# Hartree–Fock as a truncation of the Green's-function hierarchy

## Statement

**Conventions.** Atomic units are used ($\hbar=m_e=e^2/4\pi\varepsilon_0=1$). The label $x=(\mathbf r,\sigma)$ joins position and spin, $1=(x_1,t_1)$, and $1^+$ has its time infinitesimally later than $t_1$. The interaction is instantaneous, real and symmetric: $v(1,2)=v(\mathbf r_1,\mathbf r_2)\,\delta(t_1-t_2)$. Averages are taken in a stationary ground state, $T$ is the fermionic time-ordering operator, and

$$G(1,1')=-i\langle T\psi(1)\psi^\dagger(1')\rangle,$$

$$G_2(1,2;1',2')=(-i)^2\langle T\psi(1)\psi(2)\psi^\dagger(2')\psi^\dagger(1')\rangle .$$

The one-particle density matrix is $\gamma(x,x')=\langle\psi^\dagger(x')\psi(x)\rangle$, and the density is $n(x)=\gamma(x,x)$.

**Result.** If the equation of motion of $G$ is closed by

$$G_2(1,2;1',2')=G(1,1')G(2,2')-G(1,2')G(2,1'),\tag{1}$$

the self-energy is

$$\Sigma(1,2)=\delta(1,2)\,v_H(1)+i\,v(1,2)\,G(1,2^+),\qquad v_H(1)=\int dx_3\,v(\mathbf r_1,\mathbf r_3)\,n(x_3).\tag{2}$$

Its second part is the static exchange operator with kernel $\Sigma_x(x,x')=-v(\mathbf r,\mathbf r')\gamma(x,x')$. The orbitals that build $G$ obey the Hartree–Fock equations.

**Jellium.** For an unpolarised electron gas with Coulomb interaction, a uniform neutralising background and a filled Fermi sphere of radius $k_F$, with $x=k/k_F$ here denoting a reduced wavenumber,

$$\Sigma_x(k)=-\frac{2k_F}{\pi}\,F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.\tag{3}$$

## Proof

### Step 1: equation of motion of the field

The Hamiltonian is

$$H=\int dx\,\psi^\dagger(x)h\psi(x)+\frac12\iint dy\,dy'\,v(y,y')\,\psi^\dagger(y)\psi^\dagger(y')\psi(y')\psi(y),$$

where $h$ is the one-body operator and $v(y,y')$ depends on the positions in $y$ and $y'$. The anticommutators $\{\psi(x),\psi^\dagger(y)\}=\delta(x-y)$ and $\{\psi(x),\psi(y)\}=0$ give $h\psi(x)$ from the one-body term. For the interaction they give

$$[\psi(x),\psi^\dagger(y)\psi^\dagger(y')]=\delta(x-y)\psi^\dagger(y')-\delta(x-y')\psi^\dagger(y),$$

while $\psi(x)$ commutes with the pair $\psi(y')\psi(y)$. The two delta terms contribute equally after one exchange of annihilation operators, because $v$ is symmetric. This cancels the factor $\frac12$:

$$i\partial_t\psi(x)=[\psi(x),H]=h\psi(x)+\int dy\,v(x,y)\,\psi^\dagger(y)\psi(y)\psi(x).\tag{4}$$

### Step 2: first equation of the hierarchy

Differentiating the step functions in the time-ordered product produces the equal-time anticommutator, hence $\delta(1,1')$. Differentiating the field produces (4). Therefore

$$[i\partial_{t_1}-h(1)]G(1,1')=\delta(1,1')-i\int d3\,v(1,3)\,\langle T\psi^\dagger(3^+)\psi(3)\psi(1)\psi^\dagger(1')\rangle .$$

The label $3^+$ keeps $\psi^\dagger$ to the left of the two annihilation operators at the same time. Moving $\psi^\dagger(3^+)$ past both of them costs two signs, and exchanging $\psi(3)$ with $\psi(1)$ costs one. The average is thus $-\langle T\psi(1)\psi(3)\psi^\dagger(3^+)\psi^\dagger(1')\rangle$. Since $(-i)^2=-1$, this equals $+G_2(1,3;1',3^+)$, so

$$[i\partial_{t_1}-h(1)]G(1,1')=\delta(1,1')-i\int d3\,v(1,3)\,G_2(1,3;1',3^+).\tag{5}$$

Applying (4) to a field inside $G_2$ adds another pair $\psi^\dagger\psi$ and so brings in the three-particle function. Equation (5) is therefore not closed until $G_2$ is expressed through $G$.

### Step 3: truncation

Inserting (1) into the last term of (5) gives

$$-i\int d3\,v(1,3)G(3,3^+)\,G(1,1')+i\int d3\,v(1,3)G(1,3^+)\,G(3,1').$$

The self-energy is defined by equating this to $\int d3\,\Sigma(1,3)G(3,1')$, and the kernel is the one in (2). To identify its parts, note that at equal times the later creation operator stands on the left, with one sign from the exchange:

$$G(x,t;x',t^+)=+i\langle\psi^\dagger(x')\psi(x)\rangle=i\gamma(x,x').\tag{6}$$

The first prefactor becomes $-i\cdot i\int v\,n=v_H$. The second kernel becomes $i\cdot i\,v\gamma=-v\gamma$, multiplied by $\delta(t_1-t_3)$. This proves (2).

### Step 4: the orbitals

The self-energy is static, so $G$ depends on $\tau=t_1-t_1'$ and satisfies

$$(i\partial_\tau-f)\,G(\tau)=\delta(\tau)\,\mathbb 1,\qquad f=h+v_H+\Sigma_x .$$

The Fock operator $f$ is taken as self-adjoint, with no normalisable eigenfunction at the chemical potential $\mu$. For $\tau\neq0$ the solution is $G(\tau)=e^{-if\tau}A_\pm$, the sign being that of $\tau$. The jump at $\tau=0$ requires $A_+-A_-=-i\mathbb 1$.

In a ground state, $\tau>0$ describes particle addition with frequencies above $\mu$, and $\tau<0$ describes removal with frequencies below $\mu$. The truncated $G$ is required to share this property. Let $P_>$ and $P_<$ project on the spectrum of $f$ above and below $\mu$. Then $A_+=P_>A_+$ and $A_-=P_<A_-$. Projecting the jump condition gives $A_+=-iP_>$ and $A_-=iP_<$. With (6), $\gamma=-iG(0^-)=P_<$. For discrete occupied levels this reads

$$f\varphi_j=\varepsilon_j\varphi_j,\qquad \gamma(x,x')=\sum_{\varepsilon_j<\mu}\varphi_j(x)\varphi_j^*(x').\tag{7}$$

Because $f$ contains $\gamma$, these are the self-consistent Hartree–Fock equations. If a single spin orbital $\varphi$ is occupied, then $\gamma=\varphi\varphi^*$ and

$$(\Sigma_x\varphi)(x)=-\int dx'\,v\,\varphi(x)|\varphi(x')|^2=-v_H\varphi(x),$$

so the electron does not act on itself.

### Step 5: jellium

The background cancels $v_H$. For each spin, $\gamma$ is the Fourier integral of the filled sphere. The product $-v\gamma$ in real space is a convolution in wavevector space, and the Coulomb interaction transforms to $4\pi/q^2$:

$$\Sigma_x(k)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf q|^2}.$$

The angular integral is

$$\int_{-1}^{1}\frac{du}{k^2+q^2-2kqu}=\frac1{kq}\ln\left|\frac{k+q}{k-q}\right| .$$

With $q=k_Fy$ this leaves

$$\Sigma_x(k)=-\frac{k_F}{\pi x}\int_0^1dy\,y\ln\left|\frac{x+y}{x-y}\right| .$$

An antiderivative, continuous at $y=x$, is $\frac{y^2-x^2}{2}\ln\left|\frac{x+y}{x-y}\right|+xy$. It vanishes at $y=0$. Its value at $y=1$ is $x+\frac{1-x^2}{2}\ln\left|\frac{1+x}{1-x}\right|=2xF(x)$, which proves (3).

The filled sphere is consistent with (7). Writing $L=\ln|(1+x)/(1-x)|$, differentiation gives

$$F'(x)=\frac{2x-(1+x^2)L}{4x^2}.$$

The power series of $L$ gives $L>2x$ for $0<x<1$ and $L>2/x$ for $x>1$. Hence $F'<0$ on both sides of $x=1$, where $F$ is continuous. Both $k^2/2$ and $\Sigma_x(k)$ then increase with $k$, and the states with $k<k_F$ are the lowest.

How does the exchange self-energy of an electron change as its wavenumber crosses the Fermi surface? The plot shows $\Sigma_x/k_F$ from (3) against $x=k/k_F$, a scaling in which one curve holds for every density. Exchange lowers the energy most at small $k$, has half that strength at $k_F$, where the curve is steepest, and fades outside the sphere.

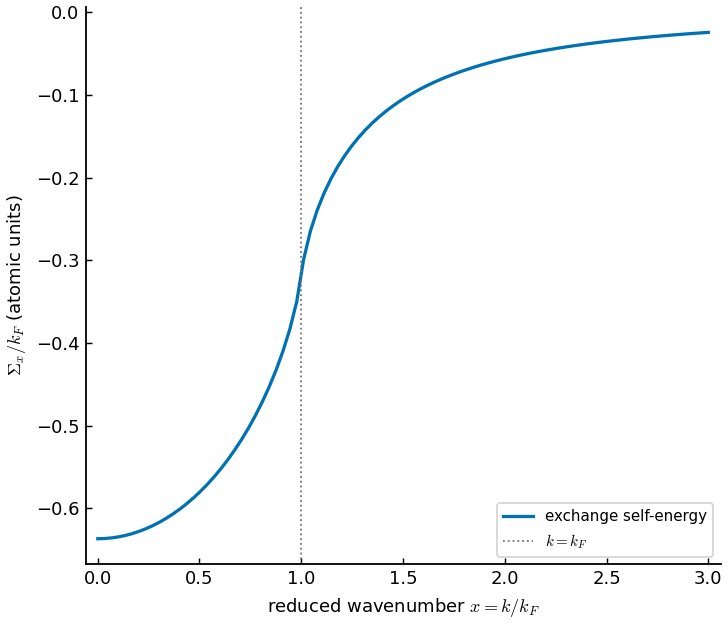

## Illustration: the 1s orbital energy of Li⁺

**Model.** The nucleus is a fixed point charge $Z=$ 3, relativistic terms are omitted, and both electrons occupy one spatial orbital with opposite spins. The assumed orbital is the screened hydrogenic function

$$\varphi(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r}.$$

**Fock operator.** Here $\gamma(x,x')=\delta_{\sigma\sigma'}\varphi(\mathbf r)\varphi^*(\mathbf r')$. With $J(\mathbf r)=\int d^3r'\,|\varphi(\mathbf r')|^2/|\mathbf r-\mathbf r'|$, the density of two electrons gives $v_H=2J$. Exchange acts between equal spins and gives $\Sigma_x\varphi=-J\varphi$. Hence $f\varphi=(h+J)\varphi$, with $h=-\frac12\nabla^2-Z/r$.

**Integrals.** Differentiation gives $h\varphi=[-\zeta^2/2+(\zeta-Z)/r]\varphi$. Since $\langle1/r\rangle=\zeta$,

$$\langle h\rangle=\frac{\zeta^2}{2}-Z\zeta .$$

Adding the potentials of the charge inside and outside radius $r$ gives

$$J(r)=\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r},\qquad \langle J\rangle=\int_0^\infty4\zeta^3r^2e^{-2\zeta r}J(r)\,dr=\frac58\zeta .$$

The orbital energy, defined for this orbital as the expectation value of its Fock operator, is therefore

$$\varepsilon_{1s}=\langle h\rangle+2\langle J\rangle-\langle J\rangle=\frac{\zeta^2}{2}-Z\zeta+\frac58\zeta .\tag{8}$$

**Choice of $\zeta$.** The two-electron determinant has energy $E=2\langle h\rangle+\langle J\rangle$. A variation of $\varphi$ changes it by $4\,\mathrm{Re}\langle\delta\varphi|(h+J)\varphi\rangle$, because $\langle J\rangle$ contains $|\varphi|^2$ twice. At fixed norm, stationarity under all variations is the Hartree–Fock equation $(h+J)\varphi=\varepsilon\varphi$. Within the assumed family, the same condition is

$$\frac{d}{d\zeta}\left(\zeta^2-2Z\zeta+\frac58\zeta\right)=0,\qquad \zeta=Z-\frac5{16}.$$

The resulting orbital is not an eigenfunction of $f$: as $r\to0$, $J(r)$ tends to $\zeta$, whereas the term $(\zeta-Z)/r$ in $f\varphi/\varphi$ diverges. Equation (8) is thus an expectation value for the model orbital.

**Numbers.** The exponent is $\zeta=$ 2.6875 in inverse bohr. The contributions to the orbital energy are:

| Contribution | Expression | Value (hartree) |
|---|---|---|
| One-body energy | $\zeta^2/2-Z\zeta$ | -4.4512 |
| Hartree | $5\zeta/4$ | 3.3594 |
| Exchange | $-5\zeta/8$ | -1.6797 |
| $\varepsilon_{1s}$ | sum | -2.7715 |

In electronvolts, $\varepsilon_{1s}=$ −75.42 eV. Exchange cancels half of the Hartree term, which leaves each electron in the potential of the other one. Since $E-\langle h\rangle=\langle h\rangle+\langle J\rangle=\varepsilon_{1s}$, the energy needed to remove one electron with the other orbital held fixed is $-\varepsilon_{1s}=$ 75.42 eV in this model.